# First-order swelling in the Edwards model

## Problem and conventions

A chain of $N$ segments of length $b$ is represented by a continuous curve $\mathbf r(s)$, $0\le s\le N$, in $d$ dimensions, with $\mathbf r(0)=0$ and the other end free. Its statistical weight is $e^{-H_0-U}$, where, in units of $k_BT$,

$$H_0=\frac{d}{2b^2}\int_0^N\left|\frac{d\mathbf r}{ds}\right|^2ds,\qquad U=v\int_{s<t}ds\,dt\;\delta\big(\mathbf r(t)-\mathbf r(s)\big).\tag{1}$$

The excluded volume $v>0$ has the dimension of a $d$-dimensional volume. Each pair of contour points is counted once, which is equivalent to a factor $v/2$ with unrestricted $s$ and $t$. Contacts with $t-s$ below a cutoff $\ell_0$ are omitted from $U$, and the limit $\ell_0\to0$ is taken in normalised averages where it exists.

The end-to-end vector and the squared radius of gyration are

$$\mathbf R=\mathbf r(N)-\mathbf r(0),\qquad R_g^2=\frac1{N^2}\int_{m<n}dm\,dn\,\big|\mathbf r(n)-\mathbf r(m)\big|^2 .\tag{2}$$

Averages with the full weight are written $\langle\cdots\rangle$, and those with $e^{-H_0}$ are written $\langle\cdots\rangle_0$. Under $H_0$, displacements over disjoint contour intervals are independent Gaussian vectors, with variance $b^2/d$ per Cartesian component and per unit of contour. Hence $\langle R^2\rangle_0=Nb^2$ and $\langle R_g^2\rangle_0=Nb^2/6$. The probability density for a stretch of length $\ell$ to close on itself, and the dimensionless coupling, are

$$P(\ell)=\kappa\,\ell^{-d/2},\qquad \kappa=\left(\frac{d}{2\pi b^2}\right)^{d/2},\qquad z=\kappa\,v\,N^{(4-d)/2}.\tag{3}$$

**Task.** Show by two methods that in $d=3$, where $z=(3/2\pi b^2)^{3/2}\,v\,N^{1/2}$,

$$\langle R^2\rangle=Nb^2\left(1+\frac43z+\dots\right),\qquad \langle R_g^2\rangle=\frac{Nb^2}{6}\left(1+\frac{134}{105}z+\dots\right),\tag{4}$$

the dots standing for higher orders in $v$. Find the upper critical dimension and state what each method assumes. Then obtain the thermal blob length of a semiflexible chain.

## Route A: Gaussian conditioning in real space

### A1. The expansion parameter

Measure contour distances in units of $N$ and positions in units of $b\sqrt N$. Then $H_0$ contains neither $N$ nor $b$. In $U$, the two contour integrals supply $N^2$ and the delta function supplies $(b\sqrt N)^{-d}$, so the prefactor becomes $v\,b^{-d}N^{(4-d)/2}$. This is $z$ up to a numerical constant. The ratios $\langle R^2\rangle/Nb^2$ and $\langle R_g^2\rangle/Nb^2$ therefore depend on the parameters through $z$ and $\ell_0/N$.

For an observable $A$, expand the numerator and the denominator of $\langle A\rangle=\langle Ae^{-U}\rangle_0/\langle e^{-U}\rangle_0$ to first order. The change of the average is

$$\Delta\langle A\rangle=-\Big[\langle AU\rangle_0-\langle A\rangle_0\langle U\rangle_0\Big].\tag{5}$$

### A2. The effect of one contact on one distance

Take $A=|\mathbf X|^2$ with $\mathbf X=\mathbf r(n)-\mathbf r(m)$ and $m<n$. Consider a contact between $s$ and $t$, and put $\mathbf Y=\mathbf r(t)-\mathbf r(s)$ and $\ell=t-s$. Let $w$ be the length of the overlap of the intervals $[m,n]$ and $[s,t]$. Since disjoint stretches are independent, the covariance of $\mathbf X$ and $\mathbf Y$ comes from the shared stretch. For each Cartesian component $i$,

$$\langle X_i^2\rangle_0=\frac{b^2}{d}(n-m),\qquad \langle Y_i^2\rangle_0=\frac{b^2}{d}\,\ell,\qquad \langle X_iY_i\rangle_0=\frac{b^2}{d}\,w .$$

Write $\mathbf X=(w/\ell)\,\mathbf Y+\mathbf X_\perp$. The remainder $\mathbf X_\perp$ is uncorrelated with $\mathbf Y$, and because the two are jointly Gaussian it is independent of $\mathbf Y$. Its mean square is $b^2(n-m-w^2/\ell)$. The delta function sets $\mathbf Y=0$, so

$$\big\langle|\mathbf X|^2\,\delta(\mathbf Y)\big\rangle_0=P(\ell)\,b^2\left(n-m-\frac{w^2}{\ell}\right).\tag{6}$$

The subtracted term in (5) is $P(\ell)\,b^2(n-m)$ for this contact, and it cancels the first part of (6). Summing over contacts gives

$$\Delta\big\langle|\mathbf r(n)-\mathbf r(m)|^2\big\rangle=v\,b^2\kappa\int_{s<t}ds\,dt\;\frac{w^2}{\ell^{\,1+d/2}} .\tag{7}$$

The integrand is non-negative, so every internal mean-square distance grows at first order. By (6), a closed loop reduces the mean-square distance by $b^2w^2/\ell$, and the repulsion lowers the weight of such configurations.

### A3. End-to-end distance

For $m=0$ and $n=N$ every loop lies inside the interval, so $w=\ell$. A loop of length $\ell$ can start anywhere in a range $N-\ell$. With $x=\ell/N$, equation (7) gives $\Delta\langle R^2\rangle=Nb^2\,c_R\,z$, where for $d<4$

$$c_R=\int_0^1x^{1-d/2}(1-x)\,dx=\frac{4}{(4-d)(6-d)} .\tag{8}$$

In $d=3$ this is $c_R=2-\tfrac23=\tfrac43$, the first half of (4).

### A4. Radius of gyration

Equation (2) requires the integral of $w^2$ over all $m<n$ at a fixed loop. Measure all contour lengths in units of $N$. The loop has length $x$, the tail before it has length $u$, and the tail after it has length $u'=1-x-u$. If $m$ and $n$ lie in the same tail, $w=0$. Four cases remain.

| Position of $m$ | Position of $n$ | $w$ | Integral of $w^2$ |
|---|---|---|---|
| first tail | second tail | $x$ | $uu'x^2$ |
| first tail | loop | $n-s$ | $ux^3/3$ |
| loop | second tail | $t-m$ | $u'x^3/3$ |
| loop | loop | $n-m$ | $x^4/12$ |

Their sum is

$$W(u,x)=uu'x^2+\frac{(1-x)\,x^3}{3}+\frac{x^4}{12}.$$

Integration over the position of the loop gives

$$\int_0^{1-x}W\,du=\frac{x^2(1-x)^3}{6}+\frac{x^3(1-x)^2}{3}+\frac{x^4(1-x)}{12}=\frac{x^2(1-x)}{6}\left(1-\frac{x^2}{2}\right).\tag{9}$$

Insert (7) into (2) and use (9). The powers of $N$ combine to $N^{3-d/2}$, so that $\Delta\langle R_g^2\rangle=(Nb^2/6)\,c_g\,z$, with

$$c_g=\int_0^1x^{1-d/2}(1-x)\left(1-\frac{x^2}{2}\right)dx=\frac{2}{4-d}-\frac{2}{6-d}-\frac{1}{8-d}+\frac{1}{10-d}.\tag{10}$$

In $d=3$,

$$c_g=2-\frac23-\frac15+\frac17=\frac{134}{105},$$

which is the second half of (4). The integrand of (10) is that of (8) multiplied by $1-x^2/2$, so $c_g<c_R$. In three dimensions the difference is $2/35$, and

$$\frac{\langle R^2\rangle}{\langle R_g^2\rangle}=6\left(1+\frac{2}{35}z+\dots\right).$$

### A5. The upper critical dimension

Define $d_c$ as the dimension above which the relative first-order correction stays bounded as $N\to\infty$ at fixed $v$, $b$ and $\ell_0$. With the cutoff retained, (7) gives

$$\frac{\Delta\langle R^2\rangle}{Nb^2}=\kappa v\int_{\ell_0}^N\left(1-\frac{\ell}{N}\right)\ell^{\,1-d/2}\,d\ell .\tag{11}$$

There are three cases.

- For $d<4$ the integral converges at its lower end, and the correction grows as $z\propto N^{(4-d)/2}$.
- For $d=4$ the correction equals $\kappa v\,[\ln(N/\ell_0)-1+\ell_0/N]$ and grows logarithmically.
- For $d>4$ it tends to the constant $2\kappa v\,\ell_0^{(4-d)/2}/(d-4)$. This constant changes the effective value of $b^2$ and leaves $\langle R^2\rangle\propto N$ at this order.

Hence $d_c=4$, the dimension at which the exponent of $N$ in $z$ changes sign.

## Route B: generating functions in Fourier and Laplace space

### B1. Generating functions and rules

Put $D=b^2/2d$ and $y=Dk^2$, and define two unnormalised generating functions,

$$G(\mathbf k,N)=\big\langle e^{i\mathbf k\cdot\mathbf R}\,e^{-U}\big\rangle_0,\qquad \Psi(\mathbf k,N)=\int_{m<n}dm\,dn\,\big\langle e^{i\mathbf k\cdot[\mathbf r(n)-\mathbf r(m)]}\,e^{-U}\big\rangle_0 .$$

By isotropy, the average of $(\mathbf k\cdot\mathbf X)^2$ for any internal displacement $\mathbf X$ is $k^2\langle|\mathbf X|^2\rangle/d$. With $Z=\langle e^{-U}\rangle_0$, the expansions in $y$ are

$$G=Z\left[1-y\,\frac{\langle R^2\rangle}{b^2}+O(y^2)\right],\qquad \Psi=ZN^2\left[\frac12-y\,\frac{\langle R_g^2\rangle}{b^2}+O(y^2)\right].\tag{12}$$

Each size thus follows from the ratio of two Taylor coefficients.

Expand $e^{-U}$ to first order and write

$$\delta\big(\mathbf r(t)-\mathbf r(s)\big)=\int_{\mathbf q}e^{i\mathbf q\cdot[\mathbf r(t)-\mathbf r(s)]},\qquad \int_{\mathbf q}\equiv\int\frac{d^dq}{(2\pi)^d}.$$

The marked contour points cut the chain into independent stretches. A stretch carries the wave vector $\mathbf Q$ equal to the sum of the wave vectors of the phase factors that span it. If its length is $\ell$, it contributes $e^{-DQ^2\ell}$.

The lengths add up to $N$, so the integral over the marked points in a given order is a convolution. The Laplace transform $\tilde f(p)=\int_0^\infty e^{-pN}f(N)\,dN$, with $p>0$, turns it into a product with one factor

$$g(\mathbf Q)=\frac1{p+DQ^2}$$

for each stretch. Transforms are inverted with the rule $p^{-\mu}\to N^{\mu-1}/\Gamma(\mu)$ for $\mu>0$.

### B2. The loop and its subtraction

In the first-order term of $G$, the three stretches carry $\mathbf k$, $\mathbf k+\mathbf q$ and $\mathbf k$. Shifting $\mathbf q$ removes $\mathbf k$ from the middle one. Since $\int_{\mathbf q}e^{-Dq^2\ell}=(4\pi D\ell)^{-d/2}=\kappa\,\ell^{-d/2}$,

$$\tilde G=\frac1{p+y}-\frac{v\,I(p)}{(p+y)^2},\qquad I(p)=\kappa\int_{\ell_0}^\infty\ell^{-d/2}e^{-p\ell}\,d\ell .\tag{13}$$

Take $2<d<4$. The constant $I(0)$ is finite at fixed $\ell_0$ and diverges as $\ell_0\to0$. The difference $I(p)-I(0)$ has a limit, which one integration by parts gives as

$$I(p)-I(0)\;\to\;\kappa\int_0^\infty\ell^{-d/2}\big(e^{-p\ell}-1\big)\,d\ell=\kappa\,\Gamma\!\left(1-\tfrac d2\right)p^{\,d/2-1}.\tag{14}$$

The part of (13) that contains $I(0)$ equals $vI(0)\,\partial_p$ applied to the zeroth-order term. A derivative $\partial_p$ corresponds to multiplication by $-N$. To first order, this part therefore multiplies $G$ by $1-vI(0)N$. The factor does not depend on $\mathbf k$ and cancels from the ratio of coefficients in (12). From here on it is divided out, and $I$ stands for the right-hand side of (14).

### B3. End-to-end distance

Expand (13) in $y$:

$$\tilde G=\frac1p-v\kappa\,\Gamma\!\left(1-\tfrac d2\right)p^{\,d/2-3}-y\left[\frac1{p^2}-2v\kappa\,\Gamma\!\left(1-\tfrac d2\right)p^{\,d/2-4}\right]+O(y^2).$$

Inversion term by term gives

$$G=1-z\,\frac{\Gamma(1-d/2)}{\Gamma(3-d/2)}-yN\left[1-2z\,\frac{\Gamma(1-d/2)}{\Gamma(4-d/2)}\right]+O(y^2).\tag{15}$$

The ratio of the two coefficients yields $\langle R^2\rangle=Nb^2(1+c_Rz+\dots)$, with

$$c_R=\Gamma\!\left(1-\tfrac d2\right)\left[\frac1{\Gamma(3-d/2)}-\frac2{\Gamma(4-d/2)}\right]=\frac{\Gamma(2-d/2)}{\Gamma(4-d/2)}=\frac{4}{(4-d)(6-d)} .$$

In $d=3$, equation (15) reads $G=(1+4z)-yN\,(1+\tfrac{16}{3}z)+O(y^2)$, so that $c_R=\tfrac{16}{3}-4=\tfrac43$.

The critical dimension appears here as follows. At $\mathbf k=0$, the first-order term of $\tilde G$ relative to the zeroth-order term is proportional to $v\kappa\,p^{(d-4)/2}$. For $d<4$ it grows without bound as $p\to0$, which is the limit of long chains. At $d=4$ the integral (14) diverges logarithmically at small $\ell$, and $c_R$ has a pole. For $d>4$, $I(p)-I(0)$ at fixed cutoff is linear in $p$ at small $p$, so the relative term stays bounded. This again gives $d_c=4$.

### B4. The terms of the pair function

Now set $d=3$ and abbreviate

$$\eta=\frac1{4\pi D^{3/2}}=2\sqrt\pi\,\kappa,\qquad I=-\eta\sqrt p,\qquad v\eta\sqrt N=2\sqrt\pi\,z .$$

At zeroth order the points $m$ and $n$ cut the chain into stretches carrying $0$, $\mathbf k$ and $0$, so $\tilde\Psi_0=1/[p^2(p+y)]$.

At first order there are six orderings of the pair $s<t$ relative to the pair $m<n$. A loop that contains neither $m$ nor $n$ gives the factor $I$. A loop that contains one of them is cut into two stretches, and a loop that contains both is cut into three. These give, respectively,

$$J=\int_{\mathbf q}g(\mathbf q)\,g(\mathbf q+\mathbf k),\qquad K=\int_{\mathbf q}g(\mathbf q)^2\,g(\mathbf q+\mathbf k).$$

The integrands fall as $q^{-4}$ and $q^{-6}$, so both integrals converge in three dimensions with $\ell_0=0$.

The function $g$ is the Fourier transform of $e^{-\lambda r}/4\pi Dr$, with $\lambda=\sqrt{p/D}$. By the convolution theorem, $J$ is the Fourier transform of the square of this function:

$$J=\frac1{4\pi D^2k}\int_0^\infty e^{-2\lambda r}\,\frac{\sin kr}{r}\,dr=\frac{\eta}{\sqrt y}\arctan\frac{\sqrt y}{2\sqrt p}=\frac{\eta}{\sqrt p}\left(\frac12-\frac{y}{24p}+\dots\right).\tag{16}$$

Differentiating $J$ with respect to $p$ produces two terms. The substitution $\mathbf q\to-\mathbf q-\mathbf k$ shows that each equals $-K$. Therefore

$$K=-\frac12\frac{\partial J}{\partial p}=\frac{\eta}{2\sqrt p\,(4p+y)}=\frac{\eta}{p^{3/2}}\left(\frac18-\frac{y}{32p}+\dots\right).\tag{17}$$

Each stretch outside the loop contributes $1/(p+y)$ if it lies between $m$ and $n$, and $1/p$ otherwise. The table lists the resulting terms. Its last two columns give the coefficient of $y^0$ in units of $v\eta\,p^{-7/2}$ and the coefficient of $y^1$ in units of $v\eta\,p^{-9/2}$.

| Ordering | Term in $\tilde\Psi$ | $y^0$ | $y^1$ |
|---|---|---|---|
| $s<t<m<n$ and $m<n<s<t$ | $-2vI/[p^3(p+y)]$ | $2$ | $-2$ |
| $m<s<t<n$ | $-vI/[p^2(p+y)^2]$ | $1$ | $-2$ |
| $s<m<t<n$ and $m<s<n<t$ | $-2vJ/[p^2(p+y)]$ | $-1$ | $13/12$ |
| $s<m<n<t$ | $-vK/p^2$ | $-1/8$ | $1/32$ |
| Sum | | $15/8$ | $-277/96$ |

If the constant $I(0)$ is restored in the first two rows, it adds $vI(0)\,\partial_p\tilde\Psi_0$. This is the same factor $1-vI(0)N$ as in step B2, and it cancels in the same way.

### B5. Radius of gyration

Adding the zeroth-order term gives

$$\tilde\Psi=\frac1{p^3}+\frac{15}{8}\,\frac{v\eta}{p^{7/2}}-y\left[\frac1{p^4}+\frac{277}{96}\,\frac{v\eta}{p^{9/2}}\right]+O(y^2).$$

With $\Gamma(7/2)=15\sqrt\pi/8$ and $\Gamma(9/2)=105\sqrt\pi/16$, the inverse transform is

$$\Psi=\frac{N^2}{2}\,(1+4z)-y\,\frac{N^3}{6}\left(1+\frac{554}{105}z\right)+O(y^2).\tag{18}$$

The first term contains the same normalisation $1+4z$ as $G$, as (12) requires. Dividing by it,

$$\langle R_g^2\rangle=\frac{Nb^2}{6}\left[1+\left(\frac{554}{105}-4\right)z+\dots\right]=\frac{Nb^2}{6}\left(1+\frac{134}{105}z+\dots\right).$$

Both parts of (4) have now been obtained without using a result of Route A.

## What each route assumes

**Premises common to both.** The chain is single, linear and unconfined, and its reference measure is the Gaussian one of (1). The interaction is a two-body contact repulsion. The weight is expanded in $v$ at fixed $N$ and $\ell_0$, and the cutoff is removed afterwards. Both routes determine the coefficient of $z$ in this expansion, and neither bounds the remainder. Using (4) as a truncated formula takes $z\ll1$ and $N\gg\ell_0$ as premises.

**Route A** assumes that any two displacements are jointly Gaussian, so that zero correlation implies independence in (6). The connectivity of the chain enters through the overlap $w$. Normalisation is carried out contact by contact, before any contour integral, so no divergent constant arises, and (8) and (10) hold for every $d<4$. Uniformity of $v$ along the chain is not needed for (7): a strength $v(s,t)$ could stand under the integral. Uniformity is first used when the loop position is integrated out.

**Route B** assumes independent increments, which make the weight factorise into stretches. It also assumes that $b$ and $v$ are uniform along the chain, which makes the contour integrals convolutions. The contact form of the interaction makes $I$ independent of $\mathbf k$. Normalisation is carried out at the end, and the divergent constant $I(0)$ cancels because it enters through the factor $1-vI(0)N$, common to all $\mathbf k$. The subtraction (14) requires $2<d<4$, and the closed forms (16) and (17) require $d=3$.

## Application: thermal blob of a semiflexible chain

Model the chain as $N$ freely jointed hard rods of Kuhn length $b$ and diameter $a\ll b$, in three dimensions. Assume that two rods interact through their excluded volume averaged over isotropic orientations, and omit the contributions of the rod ends. In the Mayer expansion each pair carries a factor $1+f$, with $f=-1$ on overlap and $f=0$ otherwise. Replacing $f$ by $-v\,\delta(\mathbf r)$ with the same integral reproduces the first-order term of $e^{-U}$. This identifies $v$ with the excluded volume of a pair.

Two rods at an angle $\theta$ overlap when their relative position lies in a slab of base area $b^2\sin\theta$ and thickness $2a$. The isotropic average is

$$v=2ab^2\int_0^\pi\sin\theta\;\frac{\sin\theta}{2}\,d\theta=\frac{\pi}{2}\,ab^2 ,$$

and (3) becomes

$$z=\left(\frac{27}{32\pi}\right)^{1/2}\frac ab\,\sqrt N .$$

Define the thermal blob by the convention $z=1$. Its number of segments $N_T$ and its unperturbed root-mean-square size $\xi_T=b\sqrt{N_T}$ are

$$N_T=\frac{32\pi}{27}\left(\frac ba\right)^2,\qquad \xi_T=\left(\frac{32\pi}{27}\right)^{1/2}\frac{b^2}{a}.\tag{19}$$

Thus $z=\sqrt{N/N_T}=b\sqrt N/\xi_T$ is the ideal size of the chain measured in blob lengths. With a cutoff of order one segment, the premises of (4) become $1\ll N\ll N_T$. By (19), the upper end of this window grows as the square of the aspect ratio $b/a$.

Take a model chain with assumed values $b$ = 20 nm and $a$ = 0.4 nm, and let it have $N$ = 100 segments.

| Quantity | Value for the model |
|---|---|
| Excluded volume $v$ | 251 nm³ |
| Segments per blob $N_T$ | 9310 |
| Blob length $\xi_T$ | 1930 nm |
| Ideal size $b\sqrt N$ | 200 nm |
| Coupling $z$ | 0.104 |
| $\langle R^2\rangle/Nb^2$ to first order | 1.138 |
| $6\langle R_g^2\rangle/Nb^2$ to first order | 1.132 |

The last two entries use the limit $\ell_0\to0$. For a finite cutoff, (11) in three dimensions replaces $4/3$ by

$$c_R(\varepsilon)=\frac43-2\sqrt\varepsilon+\frac23\,\varepsilon^{3/2},\qquad \varepsilon=\frac{\ell_0}{N}.$$

With an assumed cutoff $\ell_0$ = 1, the coefficient for this chain is 1.13, and $\langle R^2\rangle/Nb^2$ is 1.118 to first order. The leading cutoff term $-2\sqrt\varepsilon\,z=-2\kappa v\sqrt{\ell_0}$ is independent of $N$, whereas the swelling term $\tfrac43z=\tfrac43\sqrt{N/N_T}$ grows as $\sqrt N$.

The number of segments $N$ is varied in the plot of the first-order swelling ratios, with $b$ = 20 nm and $a$ = 0.4 nm held fixed. The radius of gyration swells slightly less than the end-to-end distance, and the cutoff $\ell_0$ = 1 lowers $\langle R^2\rangle/Nb^2$ by a nearly constant 0.02, a shrinking fraction of the swelling as the chain grows. At the right edge $z$ has reached 0.33, so the premise $z\ll1$ is only roughly met there.

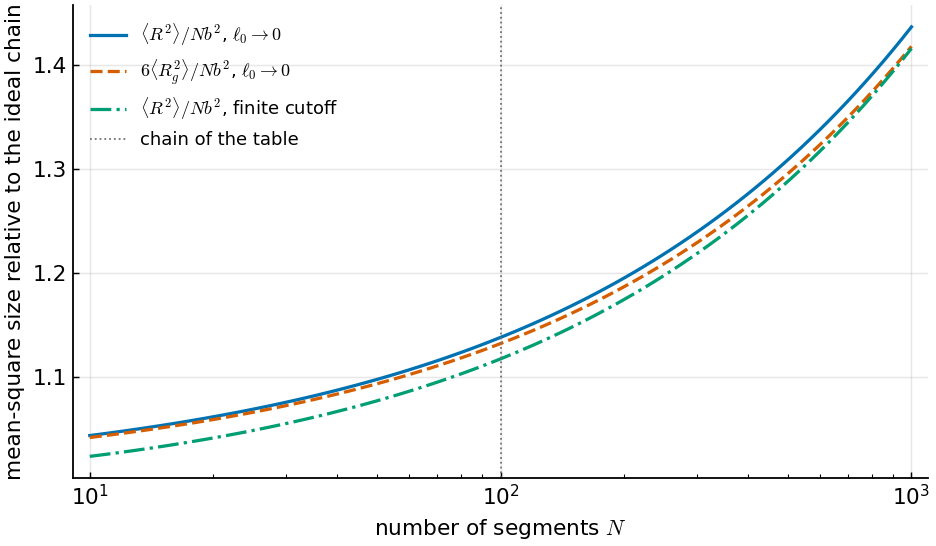

